\section*{Strip width of least Joule heating at fixed Rabi frequency}

\subsection*{Statement}

A long, thin normal-metal strip of width $w$, thickness $b$ and resistivity $\rho$ carries a uniformly distributed current $I\cos\omega t$. An electron spin lies under its centre line, at a distance $d$ from its mid-plane, and is driven at resonance by the magnetic field of the current. Put $u=w/(2d)$. Under premises 1 to 5 below, three results hold.

(i) The amplitude $B_1$ of the field at the spin and the Rabi frequency $f_R$ are
\begin{equation}\label{eq:field}
B_1=\frac{\mu_0 I}{\pi w}\arctan u,\qquad f_R=\frac{g\mu_B B_1}{2h}.
\end{equation}

(ii) The time-averaged Joule heat per unit time and unit length of strip is
\begin{equation}\label{eq:heat}
p=p_0F(u),\qquad p_0=\frac{\pi^2\rho\,d\,B_1^2}{\mu_0^2\,b},\qquad F(u)=\frac{u}{\arctan^2u}.
\end{equation}

(iii) At fixed $f_R$, $d$, $b$ and $\rho$, the heat $p$ has a single minimum as a function of the width. It lies at the positive root $u_*$ of
\begin{equation}\label{eq:root}
\arctan u=\frac{2u}{1+u^2},
\end{equation}
which gives
\begin{equation}\label{eq:width}
u_*=1.3917,\qquad w_*=2u_*d=2.783\,d.
\end{equation}
The width $w_*$ is independent of $\rho$, $b$, $g$ and $f_R$. The current amplitude and the heat at this width are
\begin{equation}\label{eq:least}
I_*=\frac{\pi dB_1}{\mu_0}\,(1+u_*^2),\qquad
p_*=\frac{\pi^2(1+u_*^2)^2}{u_*}\,\frac{\rho d}{b}\left(\frac{hf_R}{\mu_0g\mu_B}\right)^2 .
\end{equation}

A fourth result dispenses with premise 5, the thin-strip premise.

(iv) For any thickness $b<2d$, the width $w_b$ of least heat obeys
\begin{equation}\label{eq:bounds}
u_*(2d-b)<w_b<u_*(2d+b).
\end{equation}
For small $\beta=b/(2d)$ it has the expansion
\begin{equation}\label{eq:shift}
w_b=w_*\left[1-C\beta^2+O(\beta^4)\right],\qquad
C=\frac{7u_*^2-1}{3(1+u_*^2)(3u_*^2-1)}=0.296.
\end{equation}

\subsection*{Premises and conventions}

SI units are used. The symbols $\mu_0$, $\mu_B$ and $h=2\pi\hbar$ denote the vacuum permeability, the Bohr magneton and the Planck constant. The quantities $I$ and $B_1$ are peak amplitudes, and $B_1$ belongs to the linearly polarised field. The Rabi frequency $f_R$ is the frequency, in cycles per unit time, at which the spin-flip probability oscillates.

\begin{enumerate}
\item The spin is a point at the origin of right-handed axes $x,y,z$. The strip is straight and infinitely long in the $z$ direction. Its cross-section is the rectangle $|x|\le w/2$, $|y-d|\le b/2$, with $b<2d$.
\item The current flows along $z$ with the same density at all points of the cross-section. The metal obeys Ohm's law with a real resistivity $\rho$ that is independent of position, width and current. The heat to be minimised is the Joule heat released in the strip.
\item The driving field is quasi-static: it follows from the instantaneous current of the strip by the Biot--Savart law, with permeability $\mu_0$ everywhere. The model contains no other current.
\item The spin is a spin $1/2$ with an isotropic factor $g>0$, and its Hamiltonian is the Zeeman term. A static field $B_0>0$ points along $z$, and the drive is resonant, $\hbar\omega=g\mu_BB_0$. The drive is weak, $2\pi f_R\ll\omega$, and is treated in the rotating-wave approximation.
\item The strip is thin, $b\ll d$. In the calculation of the field its current is placed in the mid-plane $y=d$, while its resistance is that of the cross-section $wb$.
\end{enumerate}

\subsection*{Proof of (i): field and Rabi frequency}

Divide the strip into filaments parallel to $z$. A filament that passes through $(x,y)$ and carries the current $\mathrm dI$ lies at the distance $r=(x^2+y^2)^{1/2}$ from the spin. The vector from its element at height $z$ to the spin is $-(x,y,z)$, and the cross product of $\hat{\mathbf z}$ with this vector is $y\hat{\mathbf x}-x\hat{\mathbf y}$. By premise 3 the field of the filament at the spin is
\begin{equation}\label{eq:filament}
\mathrm d\mathbf B=\frac{\mu_0\,\mathrm dI}{4\pi}\,(y\hat{\mathbf x}-x\hat{\mathbf y})
\int_{-\infty}^{\infty}\frac{\mathrm dz}{(r^2+z^2)^{3/2}}
=\frac{\mu_0\,\mathrm dI}{2\pi}\,\frac{y\hat{\mathbf x}-x\hat{\mathbf y}}{x^2+y^2}.
\end{equation}
The integral equals $2/r^2$, because its integrand has the antiderivative $z/[r^2(r^2+z^2)^{1/2}]$.

By premises 2 and 5 the filaments lie at $y=d$ and carry the current amplitudes $\mathrm dI=I\,\mathrm dx/w$. The $y$ component of \eqref{eq:filament} is odd in $x$, so it cancels between the two halves of the strip. The $x$ components add up to
\begin{equation}\label{eq:sheet}
B_1=\frac{\mu_0I}{2\pi w}\int_{-w/2}^{w/2}\frac{d}{x^2+d^2}\,\mathrm dx
=\frac{\mu_0I}{2\pi w}\left[\arctan\frac xd\right]_{-w/2}^{w/2}
=\frac{\mu_0I}{\pi w}\arctan u .
\end{equation}
This is the first relation in \eqref{eq:field}. The field $B_1\cos\omega t\,\hat{\mathbf x}$ is perpendicular to the static field.

With the Pauli matrices $\sigma_x,\sigma_y,\sigma_z$, the Hamiltonian of premise 4 is
\begin{equation}
H=\frac{g\mu_B}{2}\left(B_0\sigma_z+B_1\cos\omega t\,\sigma_x\right)
=\frac{\hbar\omega}{2}\sigma_z+\hbar\Omega\cos\omega t\,\sigma_x,
\qquad \Omega=\frac{g\mu_BB_1}{2\hbar}.
\end{equation}
Write the state as $\psi=U\phi$ with $U=\exp(-i\omega t\sigma_z/2)$. The Schr\"odinger equation for $\phi$ then has the Hamiltonian $H'=U^\dagger HU-i\hbar U^\dagger\dot U$. Its second term equals $-\hbar\omega\sigma_z/2$ and cancels the static Zeeman term. Since $U^\dagger\sigma_xU=\sigma_x\cos\omega t-\sigma_y\sin\omega t$, the double-angle formulas give
\begin{equation}
H'=\frac{\hbar\Omega}{2}\left(\sigma_x+\sigma_x\cos2\omega t-\sigma_y\sin2\omega t\right).
\end{equation}
The rotating-wave approximation replaces $H'$ by its average over a period of the drive, which is $\hbar\Omega\sigma_x/2$. The corresponding propagator is $\cos(\Omega t/2)-i\sigma_x\sin(\Omega t/2)$. The matrix $U$ is diagonal, so the populations of the two $\sigma_z$ states are the same for $\psi$ and $\phi$. A spin that starts in one of these states is therefore found in the other with the probability
\begin{equation}\label{eq:flip}
P(t)=\sin^2\frac{\Omega t}{2}=\frac{1-\cos\Omega t}{2}.
\end{equation}
It oscillates at $f_R=\Omega/(2\pi)=g\mu_BB_1/(2h)$, which is the second relation in \eqref{eq:field}. Holding the Rabi frequency fixed thus means holding $B_1=2hf_R/(g\mu_B)$ fixed.

\subsection*{Proof of (ii): the heat}

The current density is $j=I\cos\omega t/(wb)$, and Joule's law gives the power per volume $\rho j^2$. Multiplication by the area $wb$ gives the power per length. The average of $\cos^2\omega t$ over a period is $1/2$, so
\begin{equation}\label{eq:joule}
p=\frac{\rho I^2}{2wb}.
\end{equation}
The current needed for the prescribed field follows from \eqref{eq:sheet} with $w=2du$:
\begin{equation}\label{eq:current}
I=\frac{2\pi dB_1}{\mu_0}\,\frac{u}{\arctan u}.
\end{equation}
Inserting this current in \eqref{eq:joule} gives
\begin{equation}
p=\frac{\rho}{4dub}\,\frac{4\pi^2d^2B_1^2}{\mu_0^2}\,\frac{u^2}{\arctan^2u}
=\frac{\pi^2\rho\,d\,B_1^2}{\mu_0^2\,b}\,\frac{u}{\arctan^2u},
\end{equation}
which is \eqref{eq:heat}. The factor $p_0$ does not contain the width, so the task reduces to minimising $F$ over $u>0$.

The function $F$ diverges at both ends of this range. For $u\to0$ one has $\arctan u\sim u$ and $F\sim1/u$: the required current tends to the constant $2\pi dB_1/\mu_0$, while the resistance per length grows as $1/w$. For $u\to\infty$ one has $\arctan u\to\pi/2$ and $F\sim4u/\pi^2$: the square of the required current grows as $w^2$, while the resistance per length falls as $1/w$.

\subsection*{Proof of (iii): the minimum}

Differentiation of $F$ gives
\begin{equation}\label{eq:slope}
F'(u)=\frac{G(u)}{\arctan^3u},\qquad G(u)=\arctan u-\frac{2u}{1+u^2}.
\end{equation}
The denominator is positive for $u>0$, so $F'$ has the sign of $G$. The derivative of $G$ is
\begin{equation}\label{eq:Gprime}
G'(u)=\frac{1}{1+u^2}-\frac{2(1-u^2)}{(1+u^2)^2}=\frac{3u^2-1}{(1+u^2)^2}.
\end{equation}
Starting from $G(0)=0$, the function $G$ decreases strictly up to $u=1/\sqrt3$, and is therefore negative on $0<u\le1/\sqrt3$. Beyond that point it increases strictly towards the limit $\pi/2$. By continuity and monotonicity it has a single positive zero $u_*$, with $G<0$ for $0<u<u_*$ and $G>0$ for $u>u_*$. Hence $F$ falls up to $u_*$ and rises after it, and $u_*$ is the global minimum. The condition $G(u_*)=0$ is \eqref{eq:root}.

The values $G(1)=\pi/4-1<0$ and $G(\sqrt3)=\pi/3-\sqrt3/2>0$ place the root between $1$ and $\sqrt3$. Numerical solution in this interval gives \eqref{eq:width}. Equation \eqref{eq:root} contains no parameter, so the ratio $w_*/d$ is a pure number.

At the root, $\arctan u_*$ may be replaced by $2u_*/(1+u_*^2)$, with the results
\begin{equation}\label{eq:atroot}
\frac{u_*}{\arctan u_*}=\frac{1+u_*^2}{2}=1.468,\qquad
F(u_*)=\frac{(1+u_*^2)^2}{4u_*}=1.549.
\end{equation}
The first of these turns \eqref{eq:current} into the expression for $I_*$ in \eqref{eq:least}. The second, inserted in \eqref{eq:heat} together with $B_1=2hf_R/(g\mu_B)$, gives the expression for $p_*$. This completes the proof of (iii).

The heat relative to its least value, $p/p_*=F(u)/F(u_*)$, is plotted against $w/d$ on a logarithmic width axis at fixed $f_R$, $d$, $b$ and $\rho$, together with its limiting forms for narrow and wide strips. The minimum at $w_*=2.78\,d$ lies in the crossover between the fall as $1/w$ and the rise in proportion to $w$. It is shallow: the curve stays below the horizontal line, one tenth above $p_*$, over a range of widths that spans a factor of 2.7.

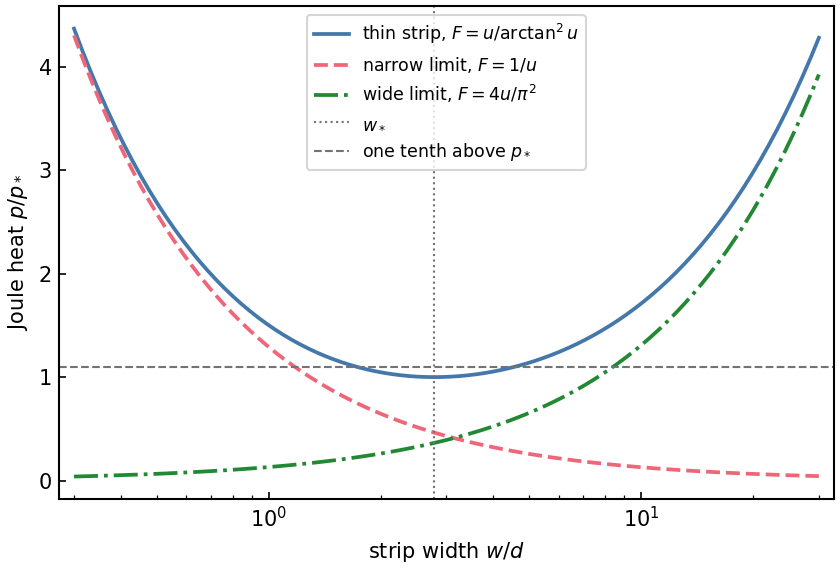

\subsection*{Consequences}

The least heat is proportional to the distance $d$, to the sheet resistance $\rho/b$ and to $f_R^2$. By \eqref{eq:flip} a full spin flip takes the time $t_\pi=1/(2f_R)$. The energy per length $p_*t_\pi$ released during one flip is therefore proportional to $f_R$.

The cost of a departure from $w_*$ follows from the curvature at the minimum. Since $G(u_*)=0$, equation \eqref{eq:slope} gives $F''(u_*)=G'(u_*)/\arctan^3u_*$. With \eqref{eq:root} and \eqref{eq:Gprime}, Taylor's theorem in the variable $\ln w$ yields
\begin{equation}
\frac{p}{p_*}=1+\frac\kappa2\ln^2\frac{w}{w_*}+O\!\left(\ln^3\frac{w}{w_*}\right),\qquad
\kappa=\frac{u_*^2F''(u_*)}{F(u_*)}=\frac{3u_*^2-1}{2(1+u_*^2)}=0.819.
\end{equation}
Because $F$ is monotonic on either side of $u_*$ and diverges at both ends, the equation $F(u)=\tfrac{11}{10}F(u_*)$ has two roots. Their numerical values show that the heat exceeds its minimum by at most one tenth for widths from $1.72\,d$ to $4.58\,d$.

Premise 2 can be compared with Faraday's law. Summing the filament fields \eqref{eq:filament} at a point $x$ of the sheet itself, as a principal value, gives the normal field and its flux per length between the centre line and one edge:
\begin{equation}
B_y(x)=\frac{\mu_0I}{2\pi w}\ln\frac{w/2+x}{w/2-x},\qquad
\int_0^{w/2}B_y\,\mathrm dx=\frac{\mu_0I\ln2}{2\pi}.
\end{equation}
This flux induces a difference in the longitudinal electric field between centre and edge, whose amplitude is $\omega$ times the flux. Its ratio to the ohmic field $\rho I/(wb)$ is
\begin{equation}\label{eq:induced}
\varepsilon=\frac{\mu_0\omega wb\ln2}{2\pi\rho}.
\end{equation}
A uniform current in an ohmic strip requires a uniform electric field, so premise 2 includes taking the limit of small $\varepsilon$.

\subsection*{Proof of (iv): finite thickness}

Drop premise 5 and divide the strip into sheets at the heights $y=\eta d$, with $1-\beta\le\eta\le1+\beta$. A sheet carries the fraction $\mathrm d\eta/(2\beta)$ of the current, and its field is given by \eqref{eq:sheet} with $u/\eta$ in place of $u$. Superposition gives $B_1=\mu_0I\Theta/(\pi w)$, where
\begin{equation}\label{eq:Theta}
\Theta(u,\beta)=\frac1{2\beta}\int_{1-\beta}^{1+\beta}\arctan\frac u\eta\,\mathrm d\eta
=\frac1{2\beta}\left[\eta\arctan\frac u\eta+\frac u2\ln(\eta^2+u^2)\right]_{\eta=1-\beta}^{\eta=1+\beta}.
\end{equation}
Equation \eqref{eq:joule} is unchanged, so the steps that led to \eqref{eq:heat} now give
\begin{equation}\label{eq:thickheat}
p=\frac{p_0u}{\Theta^2},\qquad
\frac{\partial p}{\partial u}=\frac{p_0K}{\Theta^3},\qquad
K=\Theta-2u\frac{\partial\Theta}{\partial u}.
\end{equation}
Differentiation under the integral sign uses $u\,\partial_u\arctan(u/\eta)=(u/\eta)/[1+(u/\eta)^2]$ and shows that $K$ is an average of $G$:
\begin{equation}\label{eq:K}
K(u,\beta)=\frac1{2\beta}\int_{1-\beta}^{1+\beta}G\!\left(\frac u\eta\right)\mathrm d\eta
=\frac1{2\beta}\left[\eta\arctan\frac u\eta-\frac u2\ln(\eta^2+u^2)\right]_{\eta=1-\beta}^{\eta=1+\beta}.
\end{equation}

For $u\le(1-\beta)u_*$ the argument $u/\eta$ is below $u_*$ throughout the interior of the range of integration, so $K<0$ and the heat falls with increasing width. For $u\ge(1+\beta)u_*$ the argument is above $u_*$, so $K>0$ and the heat rises. The global minimum therefore lies at a zero $u_b$ of $K$ strictly between these two values. Multiplication by $2d$ gives \eqref{eq:bounds}, with $w_b=2du_b$.

For $\beta\le2/5$ this zero is unique. Between the two bounds the argument then satisfies $u/\eta\ge u_*(1-\beta)/(1+\beta)\ge3u_*/7$, and $3u_*/7$ exceeds $1/\sqrt3$. By \eqref{eq:Gprime} the integrand of \eqref{eq:K} increases strictly with $u$ there, and so does $K$.

To obtain the expansion, develop $G(u/\eta)$ in powers of $\eta-1$. Odd powers average to zero, and $(\eta-1)^2$ averages to $\beta^2/3$. The second derivative with respect to $\eta$ at $\eta=1$ is $u^2G''+2uG'$, which by \eqref{eq:Gprime} equals $2u(7u^2-1)/(1+u^2)^3$. Hence
\begin{equation}
K(u,\beta)=G(u)+\frac{\beta^2}{3}\,\frac{u(7u^2-1)}{(1+u^2)^3}+O(\beta^4).
\end{equation}
The function $K$ is smooth and even in $\beta$, and $G'(u_*)\ne0$. By the implicit function theorem, $u_b$ is a smooth, even function of $\beta$ near $\beta=0$. Putting $G(u_b)=G'(u_*)(u_b-u_*)+O(\beta^4)$ in $K=0$ gives
\begin{equation}
u_b-u_*=-\frac{\beta^2}{3}\,\frac{u_*(7u_*^2-1)}{(1+u_*^2)^3}\,\frac{(1+u_*^2)^2}{3u_*^2-1}+O(\beta^4)
=-Cu_*\beta^2+O(\beta^4),
\end{equation}
which is \eqref{eq:shift}. With $d$ measured to the mid-plane, the optimal width has no term of first order in the thickness.

\subsection*{Numerical illustration}

Let the mid-plane of a gold strip lie $d=100$~nm above the spin in a metal--oxide--semiconductor (MOS) dot. Equation \eqref{eq:width} contains no material constant, so under premises 1 to 5 the width of least heat is $w_*=278$~nm. The heat stays within one tenth of its minimum for widths from 172~nm to 458~nm.

For the current and the heat, represent the strip by a model metal line with an assumed thickness $b=40$~nm and an assumed resistivity $\rho=10~\Omega\,$nm. Represent the dot by a spin with an assumed factor $g=2$. The values that follow belong to this model and are not data for gold or silicon.

In a static field $B_0=1$~T the resonance lies at $\omega/(2\pi)=28.0$~GHz. A Rabi frequency $f_R=1$~MHz requires $B_1=0.0714$~mT, and the scale of the heat is then $p_0=0.798$~mW/m. Equations \eqref{eq:current} and \eqref{eq:heat} give the following values, of which the fourth row is the optimum.

\begin{center}
\begin{tabular}{ccccc}
\hline
$w/d$ & $w$ (nm) & $I$ (mA) & $p$ (mW/m) & $p/p_*$\\
\hline
$1/2$ & 50 & 0.0365 & 3.32 & 2.69\\
$1$ & 100 & 0.0385 & 1.86 & 1.50\\
$2$ & 200 & 0.0455 & 1.29 & 1.05\\
2.78 & 278 & 0.0525 & 1.24 & 1\\
$4$ & 400 & 0.0645 & 1.30 & 1.05\\
$8$ & 800 & 0.108 & 1.82 & 1.47\\
\hline
\end{tabular}
\end{center}

At the optimum a spin flip lasts $t_\pi=500$~ns and releases the energy per length $p_*t_\pi=0.618$~nJ/m. The induced-field ratio \eqref{eq:induced} at this width is $\varepsilon=0.027$.

The model line has $\beta=0.20$, which is below $2/5$, so \eqref{eq:K} has a single zero. Solving $K=0$ gives $w_b=275.0$~nm, and the expansion \eqref{eq:shift} through order $\beta^2$ gives 275.1~nm. By \eqref{eq:Theta} and \eqref{eq:thickheat} the least heat is then 1.230~mW/m, against $p_*=1.236$~mW/m for the thin strip. The finite thickness thus lowers the optimal width by 1.2\,\% and the least heat by 0.46\,\%.